Equilibrium yield of a divalent chelate from its oxide: PdO and hexafluoroacetylacetone

Result

A solid oxide MO of a divalent metal reacts with a gaseous chelating acid HL in a closed volume:

MO(s) + 2 HL(g) = ML₂(g) + H₂O(g)

The volume is charged with pure HL at pressure P₀ and held at temperature T. If some oxide remains at equilibrium and all other species stay gaseous, the partial pressure x of the complex is

x = P₀ √K / (1 + 2√K)

and the fraction of the ligand bound in the complex is

f = 2x/P₀ = 2√K / (1 + 2√K).

The pressure P₀ has dropped out of f. A larger charge removes more metal, in proportion to P₀, but uses the same share of the ligand.

For palladium, M is Pd, HL is hexafluoroacetylacetone (Hhfac), and the reaction reads

PdO(s) + 2 Hhfac(g) = Pd(hfac)₂(g) + H₂O(g).

The model below lets this one reaction run and no other.

Conventions

• K is the dimensionless equilibrium constant of the reaction as written, with two HL on the left. Gas activities are p/p°, where p° is the standard pressure. The pure solid has activity 1.
• P₀ is the pressure of HL after filling, at temperature T, before any reaction.
• r stands for √K, the positive root.
• The indices L, C, W and S mean the ligand acid HL, the complex ML₂, water and the solid oxide.
• k is the Boltzmann constant.

Route 1: chemical potentials and mass action

Step 1. Count the gas.

All gases are ideal and share one volume V and one temperature T, so each partial pressure is proportional to the number of molecules. When the complex has reached the pressure x, water has also reached x, and 2x of the ligand acid is gone:

p_C = x
p_W = x
p_L = P₀ − 2x

No pressure can be negative, so x lies between 0 and P₀/2. The sum of the three is P₀ at every x. The total pressure therefore stays constant during the reaction.

Step 2. State the equilibrium condition.

At fixed T and V, equilibrium is the minimum of the Helmholtz energy F. One turnover of the reaction changes F by

ΔF = μ_C + μ_W − 2μ_L − μ_S.

For an ideal gas, μ_i = μ_i° + kT ln(p_i/p°). The chemical potential of the solid is taken to depend on T alone. With the definition

kT ln K = −(μ_C° + μ_W° − 2μ_L° − μ_S)

the change per turnover becomes

ΔF = kT ln(Q/K), where Q = p_C p_W / p_L².

The standard pressure has cancelled, because two gas molecules stand on each side of the reaction.

Step 3. Show that there is one equilibrium.

Inserting the pressures of step 1 gives

Q(x) = x² / (P₀ − 2x)².

As x runs from 0 to P₀/2, the numerator rises and the denominator falls to zero. Q thus rises steadily from 0 without bound and meets K once. Below that point ΔF is negative and the reaction runs forward. Above it ΔF is positive and the reaction runs back. The crossing is the minimum of F.

Step 4. Solve.

The condition Q = K is

x² / (P₀ − 2x)² = K.

Both x and P₀ − 2x are positive at the crossing, so the positive square root applies:

x / (P₀ − 2x) = r.

This equation is linear in x:

x = rP₀ − 2rx
x(1 + 2r) = rP₀
x = P₀ r / (1 + 2r).

Since r = √K, this is the stated result. The ligand left over is

p_L = P₀ − 2x = P₀ / (1 + 2r),

so the unused fraction is 1 − f = 1/(1 + 2r), and f = 2r/(1 + 2r).

Where P₀ goes: write y = x/P₀. Then Q = y²/(1 − 2y)², which contains no pressure. The equilibrium condition fixes y through K alone.

Route 2: counting all states of the closed volume

This route sets up no mass-action equation and solves none. It sums the statistical weights of all possible extents of reaction and reads the yield from the sum.

Step 1. Write the weight of each extent.

Charge the volume with N molecules of HL, N even, above a solid of at least N/2 formula units of MO. After n turnovers there are N − 2n molecules of HL, n of ML₂ and n of H₂O, where n runs from 0 to N/2.

An ideal gas of N_i identical molecules has the partition function q_i^N_i / N_i!, with q_i = V φ_i(T). All energies are counted from a common zero. Each formula unit that leaves the solid removes the free energy μ_S from it, which multiplies the weight by exp(μ_S/kT). Apart from a factor independent of n, the weight is

w_n = q_L^(N−2n) q_C^n q_W^n exp(nμ_S/kT) / [(N − 2n)! n! n!].

The volume enters as V^(N−2n) · V^n · V^n = V^N. This factor is the same for every n and cancels from all averages. Dividing by q_L^N and multiplying by N!, both independent of n, leaves

w_n = N! / [(N − 2n)! n! n!] · K^n

with K = (φ_C φ_W / φ_L²) exp(μ_S/kT).

This K is the constant of the conventions. The ideal-gas partition function gives μ_i° = −kT ln(φ_i kT/p°). Putting these into the definition of ln K makes the factors kT/p° cancel, two against two, and leaves the expression above.

Step 2. Turn the sum into a constant term.

Let Z be the sum of w_n over n, and introduce a marker t. Consider the product

(1 + r t + r/t)^N.

To expand it, pick one of three terms from each of the N factors. The marker cancels when r t and r/t have been picked equally often, say n times each. There are N!/[(N − 2n)! n! n!] ways to do so, and each contributes r^(2n) = K^n. Hence

Z = the part of (1 + r t + r/t)^N that is free of t.

The marker does the bookkeeping of the reaction: it demands as many water molecules as complexes.

Step 3. Bound Z from both sides.

All coefficients in the expansion are positive. Setting t = 1 adds them all, so Z can't exceed the total:

Z ≤ (1 + 2r)^N.

For the lower bound, put m = N/2 and write

(1 + r t + r/t)^m = sum of a_j t^j, with j from −m to m.

Swapping t and 1/t changes nothing, so a_j = a_(−j). The t-free part of the square is the sum of a_j a_(−j), which equals the sum of a_j². There are N + 1 coefficients, and their sum is (1 + 2r)^m. The Cauchy–Schwarz inequality then gives

Z = Σ a_j² ≥ (Σ a_j)² / (N + 1) = (1 + 2r)^N / (N + 1).

Take logarithms and divide by N. The two bounds differ by ln(N + 1)/N, which tends to zero. Therefore

(1/N) ln Z → ln(1 + 2r) as N → ∞.

Step 4. Read off the mean yield.

Let u = ln r and g_N(u) = (1/N) ln Z. Since Z is a sum of terms proportional to exp(2nu), differentiation brings down 2n:

dg_N/du = 2⟨n⟩/N = f_N.

This is the mean fraction of ligand used. A second differentiation gives 4 Var(n)/N, which is not negative, so g_N is convex. For any h > 0, its slope lies between two difference quotients:

[g_N(u) − g_N(u − h)]/h ≤ f_N ≤ [g_N(u + h) − g_N(u)]/h.

Let N grow first. The quotients become those of g(u) = ln(1 + 2e^u). Then let h go to zero. Both sides close on the derivative of g:

f = dg/du = 2e^u/(1 + 2e^u) = 2r/(1 + 2r).

The complex has the pressure x = ⟨n⟩kT/V, and the charge had P₀ = NkT/V. Thus

x = P₀ f/2 = P₀ r/(1 + 2r),

which is the result of route 1.

Step 5. Show that the mean is what a large system has.

Choose a small ε > 0 and a λ > 0. The Chernoff inequality bounds the probability that 2n/N is at least f + ε by

exp{ N [ g_N(u + λ) − g_N(u) − λ(f + ε) ] }.

For large N the bracket tends to g(u + λ) − g(u) − λ(f + ε). Since f is the slope of g at u, this is −λε plus terms of order λ². A small enough λ makes it negative, and the probability falls exponentially with N. The same argument with negative λ covers values below f − ε. The fraction used is therefore sharp in the limit of large N.

A check on small systems

The sum Z can be evaluated directly for small N. With an assumed K = 0.01, the mean fraction used is

N = 2: f_N = 0.01961
N = 20: f_N = 0.1436
N = 200: f_N = 0.1646
N → ∞: f = 0.1667

The case N = 2 can be done by hand. The weights are 1 and 2 · K, so f_N = 2 · K/(1 + 2 · K). Here K appears without a root. Since each w_n contains K to a whole power, f_N is a ratio of polynomials in K at every finite N. The square root enters in the limit of large N.

At fixed N, each f_N is independent of V and hence of the pressure NkT/V. Route 2 therefore gives the pressure independence at every N, before the limit is taken.

Numbers for a model PdO charge

The model uses the assumed K = 0.01 at T = 500 K. Through ΔG° = −RT ln K this corresponds to a standard reaction Gibbs energy of 19.1 kJ/mol. The results belong to this model and are no measured properties of PdO.

Charges at three pressures give

P₀ = 0.50 torr: x = 0.0417 torr, ligand used 16.7 %
P₀ = 1.0 torr: x = 0.0833 torr, ligand used 16.7 %
P₀ = 2.0 torr: x = 0.167 torr, ligand used 16.7 %

The amount of palladium carried into the gas follows from the ideal gas law:

N_Pd = xV/(kT).

Take a gas volume of 1000 cm³ and the middle pressure. One charge then removes 1.61 × 10¹⁸ palladium atoms. Let the oxide cover 700 cm² with an assumed 10¹⁷ formula units per cm², which makes 7.00 × 10¹⁹ in total. If the volume is emptied and refilled with pure Hhfac after each equilibrium, the oxide is gone in the course of charge number 44. Each earlier charge removes the same amount, because f and P₀ are the same each time.

Using the result

Small and large K. For K → 0, x/(P₀√K) → 1, so the yield follows the square root of K. For K → ∞, x → P₀/2, the limit set by two ligands per metal atom.

Half use. Setting f = 1/2 gives 2√K = 1, or K = 1/4.

Sensitivity. Differentiating ln f gives

d ln f / d ln K = 1/[2(1 + 2√K)] = (1 − f)/2.

For the model charge this is 0.417. A small relative change in K passes into the yield with this factor.

From yield to K. Solving f = 2√K/(1 + 2√K) for K gives

K = { f / [2(1 − f)] }².

A partial-pressure reading of the complex at equilibrium thus yields K, provided the premises below hold.

What each route assumes

Shared premises

1. The gases are ideal, and T and the gas volume V are fixed. The volume freed by the consumed solid is left out of V.
2. The reaction as written is the only one. The ligand neither decomposes nor sticks to walls, and PdO is not reduced to the metal.
3. The oxide is a pure phase whose chemical potential depends on T alone.
4. The charge is pure HL, with no water and no complex at the start.
5. The complex, water and the ligand acid stay in the gas.
6. The system has reached equilibrium. Neither route says how long this takes.

Premises of route 1 alone

Route 1 takes a large system from the start, with amounts that vary continuously and chemical potentials that are defined. It needs some oxide to remain at the equilibrium point, that is, more than xV/(kT) formula units.

Premises of route 2 alone

Route 2 takes the canonical weights of statistical mechanics, with classical counting of identical molecules through the factors 1/N_i!. It lets n run over its full range and so asks for at least N/2 formula units of oxide. In the model charge at the middle pressure, N/2 is 9.66 × 10¹⁸, which is less than the 7.00 × 10¹⁹ present. The limit of large N enters at the end.

What happens when a shared premise is dropped

Water in the charge. Let water be present at pressure w before the reaction, and put ω = w/P₀ and y = x/P₀. The equilibrium condition becomes

y(y + ω) = K(1 − 2y)².

Its root between 0 and 1/2 is

y = 2 · K / [ω + 4 · K + √(ω² + 8 · K · ω + 4 · K)].

For ω = 0 this returns √K/(1 + 2√K). The denominator grows with ω, so water lowers the yield. With w = 0.50 torr, the model charge at P₀ = 1.0 torr uses 3.59 % of its ligand, and at P₀ = 2.0 torr it uses 6.25 %. The use now depends on P₀ when w is held fixed. It remains independent of P₀ when the ratio w/P₀ is held fixed.

Condensation of the complex. The complex can stay gaseous only if x does not exceed its saturation pressure p_sat over its own pure condensed phase. This requires

P₀ ≤ p_sat (2 + 1/√K).

With an assumed p_sat of 1.0 torr, the bound is 12 torr. If the pure complex condenses above the bound while water and HL stay gaseous, p_C is fixed at p_sat. Water then has the pressure fP₀/2, the ligand acid has (1 − f)P₀, and the equilibrium condition becomes

f/(1 − f)² = 2 · K · P₀/p_sat.

The left side rises with f, so the fraction used now rises with P₀.

Oxide running out. If the solid holds N_S formula units, it lasts to equilibrium only for

P₀ < (N_S kT/V)(2 + 1/√K).

For the model film this bound is 43.5 torr, by the oxide supply alone. Beyond it, all the oxide is consumed while Q is still below K. The fraction used is then f = 2N_S kT/(V P₀), which falls as P₀ rises.

Under shared premises 1, 2, 3 and 6, f is thus independent of P₀ for a charge of HL and water with a fixed ratio w/P₀, if the oxide is the only condensed phase and is present to the end.

The fraction of ligand used, f, is plotted against P₀ for K = 0.01, with one premise dropped per curve: water is present at w = 0.50 torr, the complex condenses at p_sat = 1.0 torr, or the oxide is limited to 7.00 × 10¹⁹ formula units at T = 500 K and V = 1000 cm³. With water the use climbs towards the level 16.7 % of the pure charge. The other two curves keep to this level at first, then condensation lifts the use above 12 torr and exhaustion of the oxide lowers it above 43.5 torr.

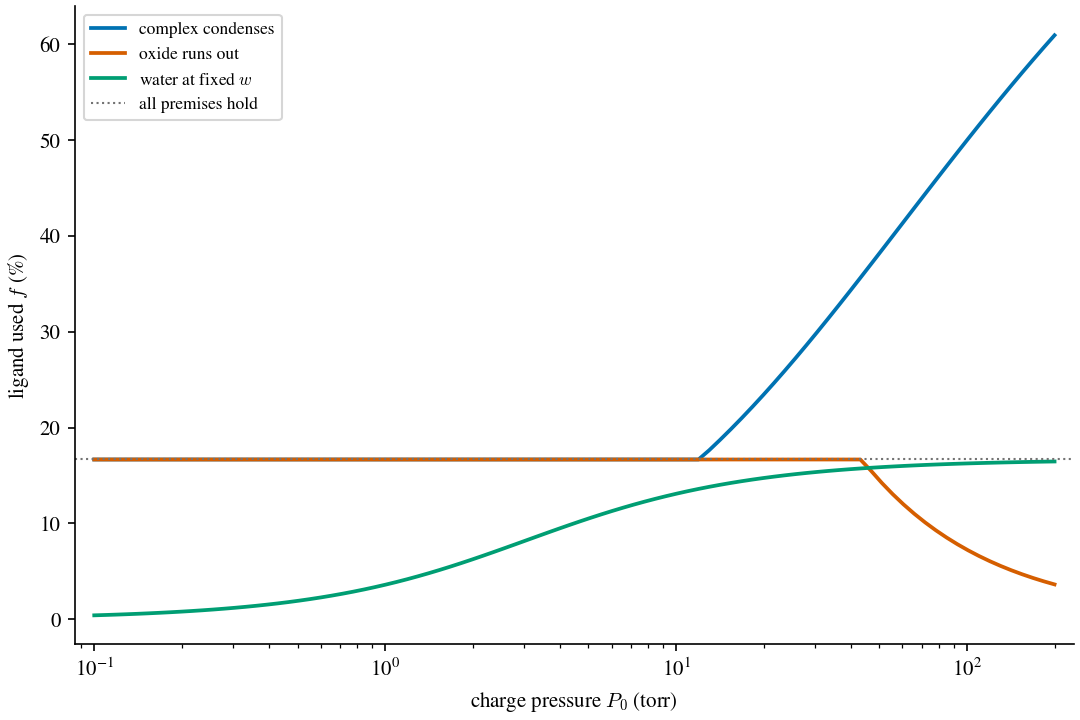

